**Problem.** In a mean-field model of a manganese-like square lattice, the two moments in each cell are held near 150° to each other; left free, they would open to antiparallel. The hold is a penalty $P=2\lambda s^2$ per cell, where $s$ is each atom's moment transverse to its target. The program minimises $F=E+P$, with $E$ the electronic energy. Find the energy $W_0$ at exactly 150° from runs at finite $\lambda$, and say what a stiffer penalty would gain.

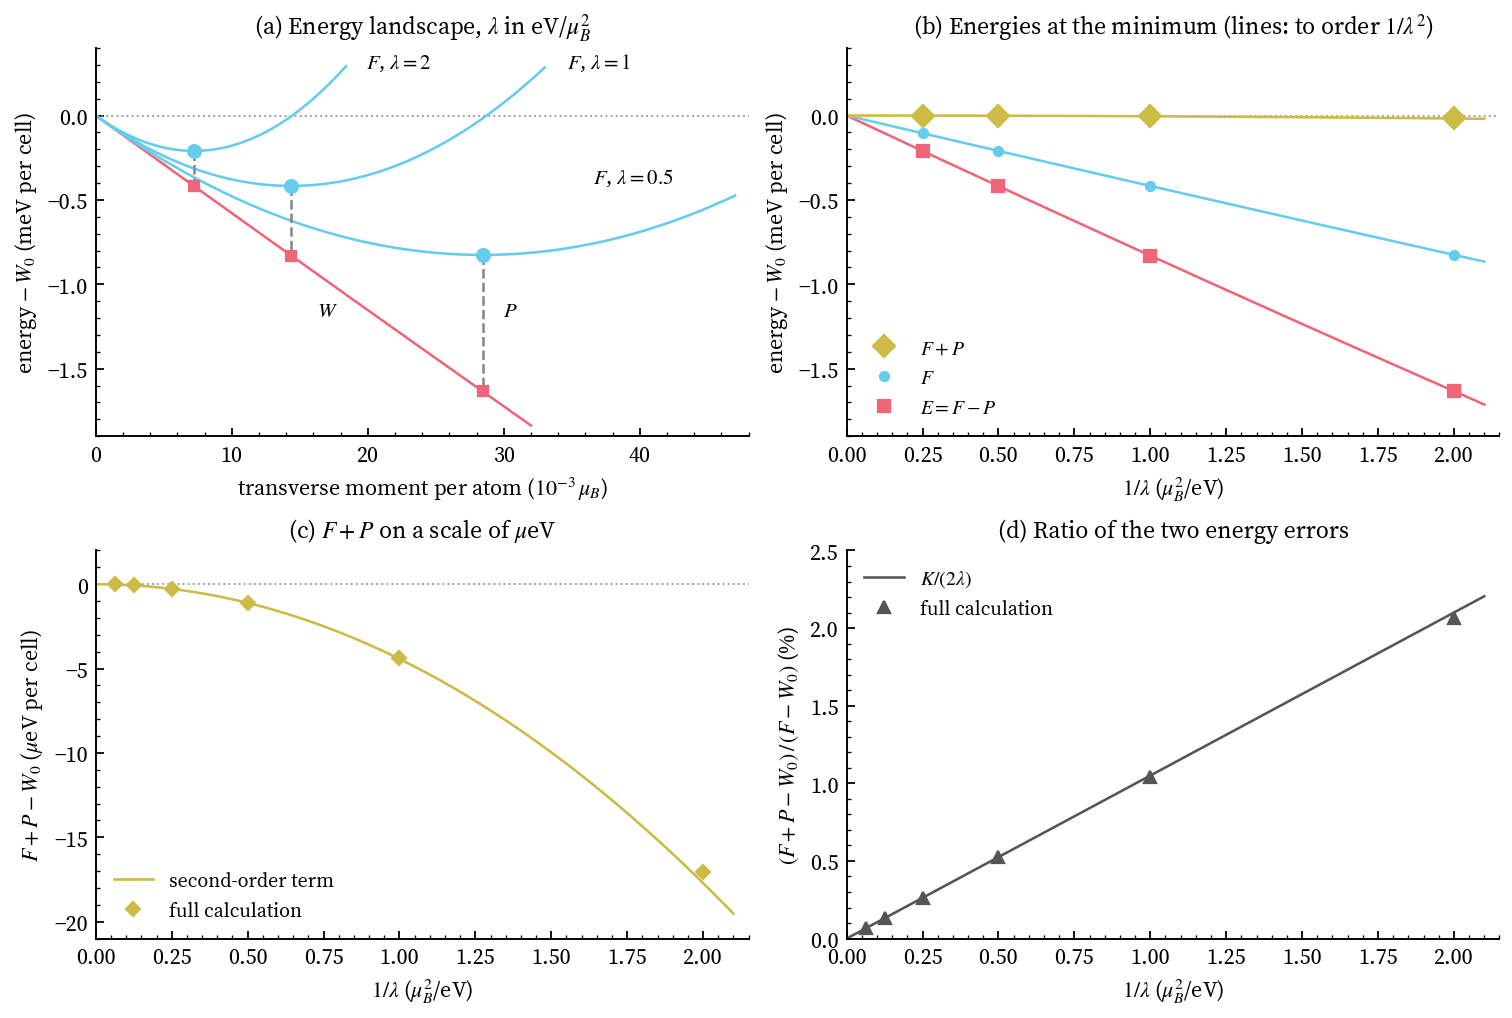

**Step 1: the force (a).** The red line $W$ is the lowest $E$ at given $s$. It is nearly straight, so write $W\simeq W_0-2gs$. At $s=0.020\,\mu_B$ it has dropped by about 1.15 meV, hence $g\approx0.029$ eV/$\mu_B$. Minimising $-2gs+2\lambda s^2$ gives $s=g/2\lambda$, or $0.0145\,\mu_B$ for $\lambda=1$ eV/$\mu_B^2$. Check this against the middle blue dot.

**Step 2: the correction (b).** At that minimum the penalty equals half the drop in $W$. Each blue dot in (a) therefore lies midway between the dotted line and its red square. Subtracting $P$ from $F$ doubles the error; adding $P$ once more cancels it to first order in $1/\lambda$. The three slopes in (b) show both.

**Step 3: the remainder (c).** Now include the slight bend of $W$, a term $+Ks^2$. The minimum moves to $s=g/(2\lambda+K)$, and

$$F+P-W_0=-\frac{Kg^2}{(2\lambda+K)^2}.$$

For $\lambda\gg K$ this is second order in $1/\lambda$: compare the diamonds at 1 and 2.

**Step 4: the gain (d).** Since $F-W_0=-g^2/(2\lambda+K)$, the ratio of the errors is $K/(2\lambda+K)$. The $K$ in the denominator puts the last triangle just below the line.

Read the triangle at $1/\lambda=1$. The error of $F$ alone shrinks only as $1/\lambda$, so the reciprocal of this ratio is the factor by which $\lambda$ must grow before uncorrected $F$ does as well.

**Answer.** Report $F+P$. At $\lambda=1$ eV/$\mu_B^2$, one addition is worth a penalty roughly a hundred times stiffer.